\section*{Loading law for downstream radical etching}

Oxygen atoms from a remote source enter a chamber and strip photoresist from a wafer. Every atom lost at the resist is missing from the gas, so a larger resist area lowers the radical density and with it the etch rate. The steady density is
\begin{equation}
n=\frac{G}{k_0V+sA},
\label{eq:goal}
\end{equation}
and the reciprocal etch rate is a linear function of the exposed resist area $A$. Both statements are derived below from a particle balance.

\section{Premises and symbols}

\begin{enumerate}
\item The chamber has a fixed volume $V$ and is well mixed: the number density $n(t)$ of O atoms is the same at every point. Atoms arriving at a surface come from an isotropic Maxwellian gas of density $n$ and temperature $T$.
\item The source delivers $G$ oxygen atoms per unit time to the whole chamber. $G$ is constant and independent of $n$ and $A$. Its unit is s$^{-1}$, so $G$ is not a rate per volume.
\item Background losses are proportional to $n$. Their total is $k_0Vn$ atoms per unit time, where the frequency $k_0$ is independent of $n$ and $A$.
\item The resist is flat, with exposed area $A$. An atom that strikes it is lost with a constant probability $\gamma$, by reaction or by recombination, and otherwise returns to the gas.
\item Each atom lost at the resist removes, on average, a resist volume $\Omega$. Recombination on the resist is thereby included in $\Omega$, which is constant.
\item Wafer surface without resist does not consume radicals. Section~\ref{sec:mixed} replaces this premise by a finite loss.
\end{enumerate}

The etch rate $R$ is the resist thickness removed per unit time.

\section{The surface speed}

Let $z$ point from the gas towards the resist, and let $m$ be the mass of an O atom. The Maxwellian distribution of the velocity component $v_z$ is
\begin{equation}
f(v_z)=\sqrt{\frac{m}{2\pi k_BT}}\;
\exp\left(-\frac{mv_z^2}{2k_BT}\right).
\end{equation}
During a short time $dt$, atoms with $v_z>0$ reach a surface element from a layer of depth $v_z\,dt$. The number arriving per unit area and time is therefore
\begin{equation}
\Gamma=n\int_0^\infty v_z f(v_z)\,dv_z .
\end{equation}
The integral follows from
\begin{equation}
\int_0^\infty v_z\exp\left(-\frac{mv_z^2}{2k_BT}\right)dv_z
=\frac{k_BT}{m},
\end{equation}
because the integrand is the derivative of $-(k_BT/m)\exp[-mv_z^2/(2k_BT)]$. Multiplication by the normalising factor gives
\begin{equation}
\Gamma=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4},
\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}},
\label{eq:flux}
\end{equation}
where $\bar v$ is the mean thermal speed. A fraction $\gamma$ of the arriving atoms is lost, so the consumption per unit area and time is
\begin{equation}
\gamma\Gamma=sn,\qquad s=\frac{\gamma\bar v}{4}.
\label{eq:s}
\end{equation}
The factor $s$ has the unit of a speed. The product $sA$ is the gas volume that the resist clears of radicals per unit time, at the prevailing density.

\section{The background loss}

The frequency $k_0$ can combine several channels. Suppose that the pump removes gas at volumetric speed $S_p$, that chamber walls of area $A_c$ consume radicals at surface speed $s_c$, and that a first-order gas reaction has frequency $k_g$. The loss rates are then $S_pn$, $s_cA_cn$ and $k_gVn$. Their sum equals $k_0Vn$ if
\begin{equation}
k_0=k_g+\frac{S_p+s_cA_c}{V}.
\label{eq:k0}
\end{equation}
Thus $k_0V$, like $sA$, is a volume cleared per unit time. Premise~3 holds if $S_p$, $s_cA_c$ and $k_g$ are independent of $n$ and $A$.

\section{Particle balance and steady density}

The chamber contains $Vn$ oxygen atoms. Their number changes by supply, background loss and loss at the resist:
\begin{equation}
V\frac{dn}{dt}=G-k_0Vn-sAn.
\label{eq:balance}
\end{equation}
In the steady state the left side is zero. Collecting the terms in $n$ gives $G=(k_0V+sA)n$, and division by the positive bracket gives Eq.~(\ref{eq:goal}).

To show that the chamber approaches this state, write $n_s$ for the steady density and set $\delta=n-n_s$. Subtracting the steady balance from Eq.~(\ref{eq:balance}) yields
\begin{equation}
V\frac{d\delta}{dt}=-(k_0V+sA)\delta .
\end{equation}
For constant $A$ the solution is exponential:
\begin{equation}
n(t)=n_s+[n(0)-n_s]e^{-t/\tau},
\qquad
\tau=\frac{V}{k_0V+sA}.
\label{eq:relax}
\end{equation}
Every initial density therefore relaxes to $n_s$. A larger resist area lowers $n_s$ and shortens $\tau$ by the same factor, since $n_s=G\tau/V$.

\section{Reciprocal etch rate}

By Eq.~(\ref{eq:s}), each unit area of resist consumes $sn$ atoms per unit time. Each of these removes the volume $\Omega$. Volume removed per area and time is thickness removed per time, hence
\begin{equation}
R=\Omega sn=\frac{\Omega sG}{k_0V+sA}.
\label{eq:rate}
\end{equation}
Taking the reciprocal and separating the two terms of the numerator gives the loading law
\begin{equation}
\frac1R=\frac{k_0V}{\Omega sG}+\frac{A}{\Omega G}.
\label{eq:law}
\end{equation}
The intercept describes the limit of vanishing resist area. The slope $1/(\Omega G)$ contains neither $s$ nor $k_0$: it is set by the radical supply and by the volume removed per atom.

Let $R_0$ be the rate in the limit $A\to0$, and let $A_*$ be the area at which the resist consumes as many radicals as the background:
\begin{equation}
R_0=\frac{\Omega sG}{k_0V},\qquad
A_*=\frac{k_0V}{s}.
\end{equation}
Dividing the numerator and denominator of Eq.~(\ref{eq:rate}) by $k_0V$ gives
\begin{equation}
R=\frac{R_0}{1+A/A_*}.
\label{eq:scaled}
\end{equation}
At $A=A_*$ the rate is half of $R_0$.

\section{Radical use and sensitivity to area}

The fraction of supplied atoms that is lost at the resist is
\begin{equation}
\phi=\frac{sAn_s}{G}=\frac{sA}{k_0V+sA}=\frac{A}{A_*+A}.
\label{eq:phi}
\end{equation}
The resist volume removed per unit time is
\begin{equation}
RA=\Omega G\phi .
\end{equation}
It grows with area and tends to $\Omega G$ as $A\to\infty$, while the thickness rate $R$ tends to zero. More exposed area thus uses the radicals more completely and etches each point more slowly.

The same fraction controls the relative sensitivity of the rate. From $\ln R=\ln R_0-\ln(1+A/A_*)$ one obtains
\begin{equation}
\frac{A}{R}\frac{dR}{dA}=-\frac{A}{A_*+A}=-\phi .
\label{eq:sens}
\end{equation}
For a small relative increase $\varepsilon$ in resist area, the relative decrease in etch rate is $\phi\varepsilon$ to first order in $\varepsilon$.

\section{Parameters from two etch rates}

Let two wafers with different resist areas $A_1$ and $A_2$ etch at rates $R_1$ and $R_2$ under otherwise equal conditions. Equation~(\ref{eq:scaled}) implies that $R(A_*+A)=R_0A_*$ is the same for both:
\begin{equation}
R_1(A_*+A_1)=R_2(A_*+A_2).
\end{equation}
Collecting the terms in $A_*$ gives
\begin{equation}
A_*=\frac{A_2R_2-A_1R_1}{R_1-R_2}.
\label{eq:twopoint}
\end{equation}
The slope of Eq.~(\ref{eq:law}) gives
\begin{equation}
\Omega G=\frac{A_2-A_1}{1/R_2-1/R_1}.
\end{equation}
These two numbers fix the whole line. They contain $k_0V$ and $s$ as a ratio, so etch rates at different areas do not determine the two quantities separately. A relaxation time does so when $V$ is known: it gives the sum $k_0V+sA=V/\tau$, and $A_*$ gives the ratio.

\section{A second consuming surface on the wafer}
\label{sec:mixed}

Now let the wafer area without resist consume radicals at surface speed $s_b$. If the wafer has total area $A_w$, this surface has area $A_w-A$. The steady balance becomes
\begin{equation}
G=\left[k_0V+s_b(A_w-A)+sA\right]n .
\end{equation}
With $R=\Omega sn$, the reciprocal rate is
\begin{equation}
\frac1R=\frac{k_0V+s_bA_w}{\Omega sG}
+\frac{s-s_b}{\Omega sG}\,A,
\qquad 0<A\le A_w .
\label{eq:mixed}
\end{equation}
The law remains linear, but the slope now measures the difference between the two surface speeds. If $s_b<s$, additional resist slows the etch. If $s_b=s$, exchanging one surface for the other leaves the rate unchanged. If $s_b>s$, additional resist displaces a stronger sink and raises the rate. For $s_b=0$, Eq.~(\ref{eq:mixed}) returns to Eq.~(\ref{eq:law}).

\section{Effect of an added second-order loss}

Let a loss of $qn^2$ atoms per unit volume and time be added to the balance, with constant $q>0$. Abbreviate $K=k_0V+sA$. The steady balance is
\begin{equation}
G=Kn+qVn^2.
\label{eq:quadratic}
\end{equation}
Differentiation with respect to $A$, at constant $G$, gives
\begin{equation}
0=sn+(K+2qVn)\frac{dn}{dA},
\qquad
\frac{dn}{dA}=-\frac{sn}{K+2qVn}.
\end{equation}
Since $1/R=1/(\Omega sn)$, its slope is
\begin{equation}
\frac{d(1/R)}{dA}=-\frac{1}{\Omega sn^2}\frac{dn}{dA}
=\frac{1}{\Omega n(K+2qVn)} .
\end{equation}
Equation~(\ref{eq:quadratic}) gives $1/n=(K+qVn)/G$, and therefore
\begin{equation}
\frac{d(1/R)}{dA}
=\frac{1}{\Omega G}\,\frac{K+qVn}{K+2qVn}.
\label{eq:curved}
\end{equation}
The last fraction lies between one half and one. It depends on $A$, because $K$ grows and $n$ falls as $A$ increases. The plot of $1/R$ against area is then curved. Setting $q=0$ makes the fraction equal to one and restores the straight line.

\section{Time to strip a film}

Return to the first-order premises and let a film of uniform thickness $h$ cover the constant area $A$ until it clears. If the supply starts at $t=0$ with $n(0)=0$, Eq.~(\ref{eq:relax}) gives the instantaneous rate $R(1-e^{-t/\tau})$, where $R$ is the steady rate. Integration over time gives the thickness removed:
\begin{equation}
h(t)=R\int_0^t\left(1-e^{-u/\tau}\right)du
=R\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\end{equation}
Setting $h(t_s)=h$ yields an equation for the strip time $t_s$:
\begin{equation}
t_s=\frac hR+\tau\left(1-e^{-t_s/\tau}\right).
\label{eq:time}
\end{equation}
The factor in parentheses lies between zero and one, so filling the chamber with radicals extends the time $h/R$ by less than $\tau$.

\section{Numerical illustration: resist on a 300 mm wafer}

Consider a model chamber at a gas temperature of 500 K. The O atom has a mass of 16 amu, and the resist film is 1000 nm thick. The following parameters are assumed:
\begin{itemize}
\item loss probability $\gamma$: 0.001;
\item chamber volume $V$: 0.01 m$^3$;
\item background loss frequency $k_0$: 2 s$^{-1}$;
\item radical supply $G$: 2 × 10²⁰ s$^{-1}$;
\item resist volume $\Omega$ removed per lost atom: 0.005 nm$^3$.
\end{itemize}
The results belong to this model.

Equation~(\ref{eq:flux}) gives a mean thermal speed of 813 m/s, and Eq.~(\ref{eq:s}) gives a surface speed $s$ of 0.203 m/s. A fully covered wafer of diameter $d$ exposes the area $A=\pi d^2/4$, which is 0.0707 m$^2$. The two volumes cleared per unit time are
\begin{itemize}
\item background, $k_0V$: 0.0200 m$^3$/s;
\item resist, $sA$: 0.0144 m$^3$/s.
\end{itemize}
Their sum and the supply $G$ give a steady O density of 5.82 × 10¹⁵ cm$^{-3}$. The resist consumes 41.8 percent of the supplied atoms, by Eq.~(\ref{eq:phi}).

The etch rates for three resist areas follow from Eq.~(\ref{eq:rate}), with the uncovered wafer surface taken as non-consuming:

\begin{center}
\begin{tabular}{lcc}
Resist coverage & $R$ (nm/s) & $1/R$ (s/nm)\\
\hline
Vanishing area & 10.17 & 0.09835\\
Half the wafer & 7.480 & 0.1337\\
Full wafer & 5.916 & 0.1690
\end{tabular}
\end{center}

Each half wafer of resist adds the same amount, 0.0353 s/nm, to the reciprocal rate. Inserting the rates for half and full coverage into Eq.~(\ref{eq:twopoint}) returns $A_*=k_0V/s$, which is 0.0984 m$^2$.

The plot below shows $1/R$ against resist area for the model chamber, for twice its background loss frequency and for half its radical supply, with $\gamma$ = 0.001, $T$ = 500 K, $V$ = 0.01 m$^3$ and $\Omega$ = 0.005 nm$^3$ held fixed and the uncovered wafer surface non-consuming. Doubling $k_0$ shifts the line upwards without changing its slope. Halving $G$ raises the intercept by the same amount but also doubles the slope, so the two changes coincide at vanishing area and separate as resist is added.

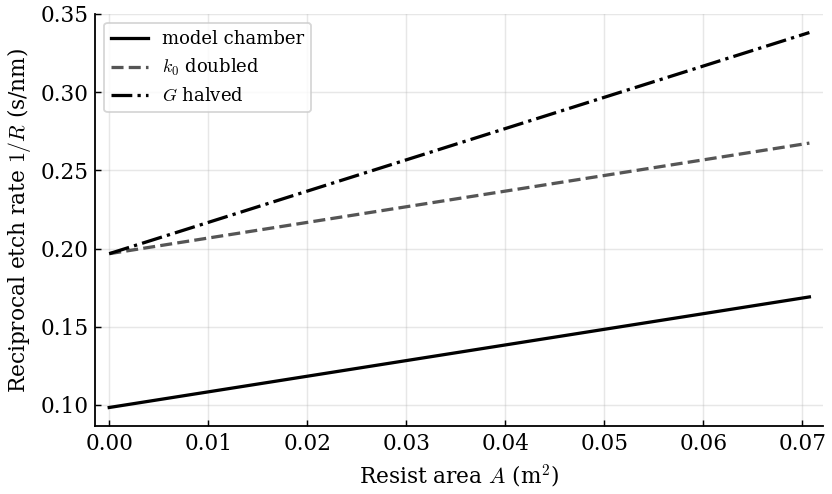

For the fully covered wafer, the relaxation time $\tau$ is 0.291 s and the steady-rate time $h/R$ is 169.0 s. Equation~(\ref{eq:time}) then gives a strip time of 169.3 s.